# Why does standing-wave fluorescence measure one Fourier component of the dopant distribution?

**Question.** I have a Bi delta layer in a Si crystal with a (110) surface. I scan through the symmetric (220) Bragg reflection and record the Bi fluorescence. I fit the normalised yield with

$$Y=1+R+2\sqrt R\,F\cos(\varphi-2\pi P),$$

where $R$ is the reflectivity, $\varphi$ the phase of the reflected wave, $F$ the coherent fraction and $P$ the coherent position. For Gaussian displacements of rms size $s$ along the reciprocal vector I use $F=e^{-2\pi^2s^2/d^2}$, with $d$ the (220) spacing.

How do both formulas follow? Can they be obtained without averaging the local intensity over the atoms? What does each derivation assume, and what does $F$ then say about the lattice sites?

---

## Answer

Both formulas follow from an average of the local intensity, and again from an energy balance of the two beams. The conventions and premises shared by both routes come first.

### Setup

- The $z$ axis points out of the crystal, along the reciprocal vector of length $2\pi/d$. The origin $z=0$ lies on a (220) plane through the host atoms.
- Fields carry the time factor $e^{+i\omega t}$. The incident wave travels towards $-z$ and varies as $a\,e^{i\pi z/d}$. The reflected wave travels towards $+z$ and varies as $b\,e^{-i\pi z/d}$. The common factor for motion along the surface is dropped.
- The electric field is perpendicular to the plane of incidence, so both waves have parallel field vectors.
- The reflection is symmetric, so both beams make the same angle with the surface and $R=|b/a|^2$. Hence $b=a\sqrt R\,e^{i\varphi}$.
- The layer is so shallow and so thin that $a$ and $b$ are taken as constant from the surface through the layer.
- Bi emission is excited directly by these two waves. A fixed share of the absorbed energy reaches the detector as the recorded line.
- $Y$ is the yield divided by its value at $R=0$ for the same incident wave.

The atomic distribution enters through the complex number

$$A=\left\langle e^{2\pi i z/d}\right\rangle = F\,e^{2\pi iP},$$

where the brackets average over the Bi atoms. Thus $F$ is the modulus of $A$, and $P$ is its phase divided by $2\pi$. Since $A$ is an average of numbers of modulus 1, $0\le F\le 1$. $P$ is defined up to an integer, and is undefined if $F=0$.

### Route 1: average the local intensity

**Step 1: the field at one atom.** Take each atom as a point absorber whose absorption rate is proportional to $|E|^2$ at its position. Relative to the incident intensity,

$$\frac{|E(z)|^2}{|a|^2}=\left|1+\sqrt R\,e^{i(\varphi-2\pi z/d)}\right|^2
=1+R+2\sqrt R\cos\!\left(\varphi-\frac{2\pi z}{d}\right).$$

**Step 2: the average over atoms.** Let $n(z)$ be the distribution of Bi atoms along $z$, with $\int n\,dz=1$. The first two terms are unchanged by the average. The third contains

$$\int n(z)\cos\!\left(\varphi-\frac{2\pi z}{d}\right)dz
=\mathrm{Re}\!\left[e^{i\varphi}A^*\right]=F\cos(\varphi-2\pi P).$$

At $R=0$ the averaged expression equals 1, so it is already normalised:

$$Y=1+R+2\sqrt R\,F\cos(\varphi-2\pi P).$$

**Step 3: Gaussian displacements.** Write an atom's position as $z=md+z_0+u$, with integer $m$, a common site position $z_0$ and a displacement $u$. The integer drops out because $e^{2\pi im}=1$. The layer may therefore span several lattice planes without losing coherent fraction. With $H=2\pi/d$, completing the square gives

$$-\frac{u^2}{2s^2}+iHu=-\frac{(u-iHs^2)^2}{2s^2}-\frac{H^2s^2}{2}.$$

The integrand is analytic and decays at both ends of the strip between the real line and the shifted line, so the shift leaves the Gaussian integral unchanged. Therefore

$$\int_{-\infty}^{\infty}\frac{e^{-u^2/2s^2}}{\sqrt{2\pi}\,s}\,e^{iHu}\,du=e^{-H^2s^2/2}=e^{-2\pi^2s^2/d^2}.$$

So $F=e^{-2\pi^2s^2/d^2}$ and $P=z_0/d$, up to an integer.

### Route 2: balance the energy of the two beams

This route finds the absorbed power from what is missing in the outgoing beams.

**Step 1: one sheet.** Replace the layer by $N$ thin, laterally uniform sheets at heights $z_j$. Each sheet responds linearly and radiates a field $g$ times the field that drives it, where $g$ is a small complex number. Lateral uniformity conserves the wavevector along the surface, so the sheet radiates into the two existing beam directions. The field lies in the sheet plane, so the radiated amplitudes on the two sides are equal. Referred to $z=0$, the outgoing amplitudes are

$$a'=a+g\left(a+b\,e^{-2\pi iz_j/d}\right),\qquad
b'=b+g\left(b+a\,e^{2\pi iz_j/d}\right).$$

**Step 2: all sheets.** To first order in $g$ the sheets add independently. Their phase factors sum to $\sum_j e^{2\pi iz_j/d}=NA$, and

$$a'=a+gN(a+A^*b),\qquad b'=b+gN(b+A\,a).$$

Here $gN$ is the forward-scattering amplitude of the layer, and $gNA$ is the amplitude that turns the downward beam into the upward one. Thus $F$ is the modulus of the ratio of these two amplitudes.

**Step 3: the missing power.** Both beams cross the surface at the same angle, so their fluxes along the normal share one prefactor. In those units the loss is

$$|a|^2+|b|^2-|a'|^2-|b'|^2
=-2N\,\mathrm{Re}\!\left\{g\left[|a|^2+|b|^2+A^*a^*b+A\,ab^*\right]\right\}$$

to first order. The last two terms are complex conjugates, so the square bracket is real. The imaginary part of $g$ cancels from the balance. With $\kappa=-\mathrm{Re}\,g>0$ and $b=a\sqrt R\,e^{i\varphi}$,

$$\text{loss}=2N\kappa|a|^2\left[1+R+2\sqrt R\,F\cos(\varphi-2\pi P)\right].$$

At $R=0$ the loss is $2N\kappa|a|^2$. Division by this value gives the same $Y$ as before.

**Step 4: Gaussian displacements from random steps.** Build $u$ from $n$ independent steps, each $+s/\sqrt n$ or $-s/\sqrt n$ with equal probability. The variance is $s^2$ for every $n$. By the central limit theorem the distribution tends to a Gaussian of rms $s$. Because $e^{2\pi iu/d}$ is bounded and continuous, its average tends to the Gaussian average.

One step contributes the factor $\cos\!\big(2\pi s/(d\sqrt n)\big)$, and independent steps multiply. Hence

$$\left\langle e^{2\pi iu/d}\right\rangle=\lim_{n\to\infty}\left[\cos\frac{2\pi s}{d\sqrt n}\right]^n .$$

Since $\ln\cos\epsilon=-\epsilon^2/2+O(\epsilon^4)$, the logarithm of the product tends to $-2\pi^2s^2/d^2$. This reproduces $F$ without a Gaussian integral.

### What F says about the sites

In cubic coordinates, with the cube edge as unit length, the (220) phase at $(x,y,z_c)$ is $2\pi(2x+2y)$. The second atom of the diamond basis, at $(1,1,1)/4$, has phase $2\pi$. Both sublattices therefore give $P=0$.

Now let a share $x_b$ of the Bi sit at bond centres, equally over the four bond directions. Measured from a host atom, these centres are

$$\tfrac18(1,1,1),\quad \tfrac18(1,-1,-1),\quad \tfrac18(-1,1,-1),\quad \tfrac18(-1,-1,1).$$

Their (220) phase factors are $-1,\,1,\,1,\,-1$, which sum to zero. In the (440) reflection each phase doubles, and all four factors become 1. If the remaining Bi is substitutional and all sites share the same Gaussian spread,

$$F_{220}=(1-x_b)\,e^{-2\pi^2s^2/d^2},\qquad F_{440}=e^{-8\pi^2s^2/d^2}.$$

Here $d$ remains the (220) spacing. Solving for the two unknowns gives

$$x_b=1-\frac{F_{220}}{F_{440}^{1/4}},\qquad s=\frac{d}{2\pi}\sqrt{-\tfrac12\ln F_{440}}.$$

**Worked example.** Take a model diamond-structure crystal with an assumed (220) spacing of 0.2 nm. Let the made-up readings be $F_{220}$ = 0.72 and $F_{440}$ = 0.67, both with $P=0$. The model then gives a bond-centred share $x_b$ = 0.204 and an rms displacement $s$ = 0.0142 nm.

Had all Bi been taken as substitutional, $F_{220}$ alone would have given $s$ = 0.0258 nm. This is larger because the loss of coherence from the bond centres is then charged to displacement.

The coherent fraction is plotted against the rms displacement $s$ for a fixed spacing $d$ = 0.2 nm, with the (220) curve drawn for $x_b=0$ and for $x_b$ = 0.204. With the bond-centred share included, both readings fall on their curves at the same $s$ = 0.0142 nm. Without it, the same $F_{220}$ is reached only at $s$ = 0.0258 nm.

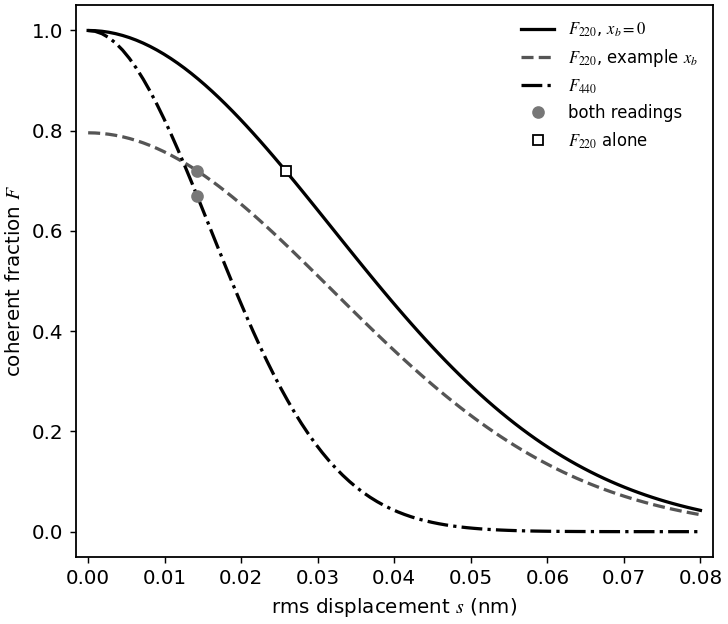

For a given reflectivity $R$ = 0.8 and $P=0$, the (220) yields are:

| $\varphi$ | $Y$ for $F=1$ | $Y$ for the example | $Y$ for $F=0$ |
|---|---:|---:|---:|
| $\pi$ | 0.0111 | 0.512 | 1.80 |
| $\pi/2$ | 1.80 | 1.80 | 1.80 |
| $0$ | 3.59 | 3.09 | 1.80 |

A tetrahedral interstitial at $(1,1,1)/2$ has a (220) phase of $4\pi$ and a (440) phase of $8\pi$. With equal spread it contributes exactly as a substitutional atom does in both reflections. These two readings therefore cannot separate those two sites. Any tetrahedral share is counted in $1-x_b$ and leaves the results for $x_b$ and $s$ unchanged. Reading $1-x_b$ as the substitutional share rests on the premise that the tetrahedral site is empty.

### What each route assumes

**Both routes** use the setup above: two waves with parallel fields, a symmetric reflection, constant amplitudes through the layer, direct excitation and a fixed detected share. The Gaussian formula adds one common site position modulo $d$ and Gaussian displacements along the reciprocal vector.

**Route 1** also assumes that

- each atom absorbs as a point, at a rate proportional to the local $|E|^2$;
- the Bi atoms leave the two-wave field unchanged.

It needs no lateral order of the Bi atoms, since each absorption rate depends on $z$ alone.

**Route 2** also assumes that

- the layer acts as thin, laterally uniform sheets with equal linear response;
- terms of order $g^2$, including repeated scattering between sheets, are dropped;
- all power missing from the two beams is absorbed by the Bi layer.

It does not postulate an absorption rate proportional to $|E|^2$. That dependence comes out of the interference between the incoming waves and the waves radiated by the sheets.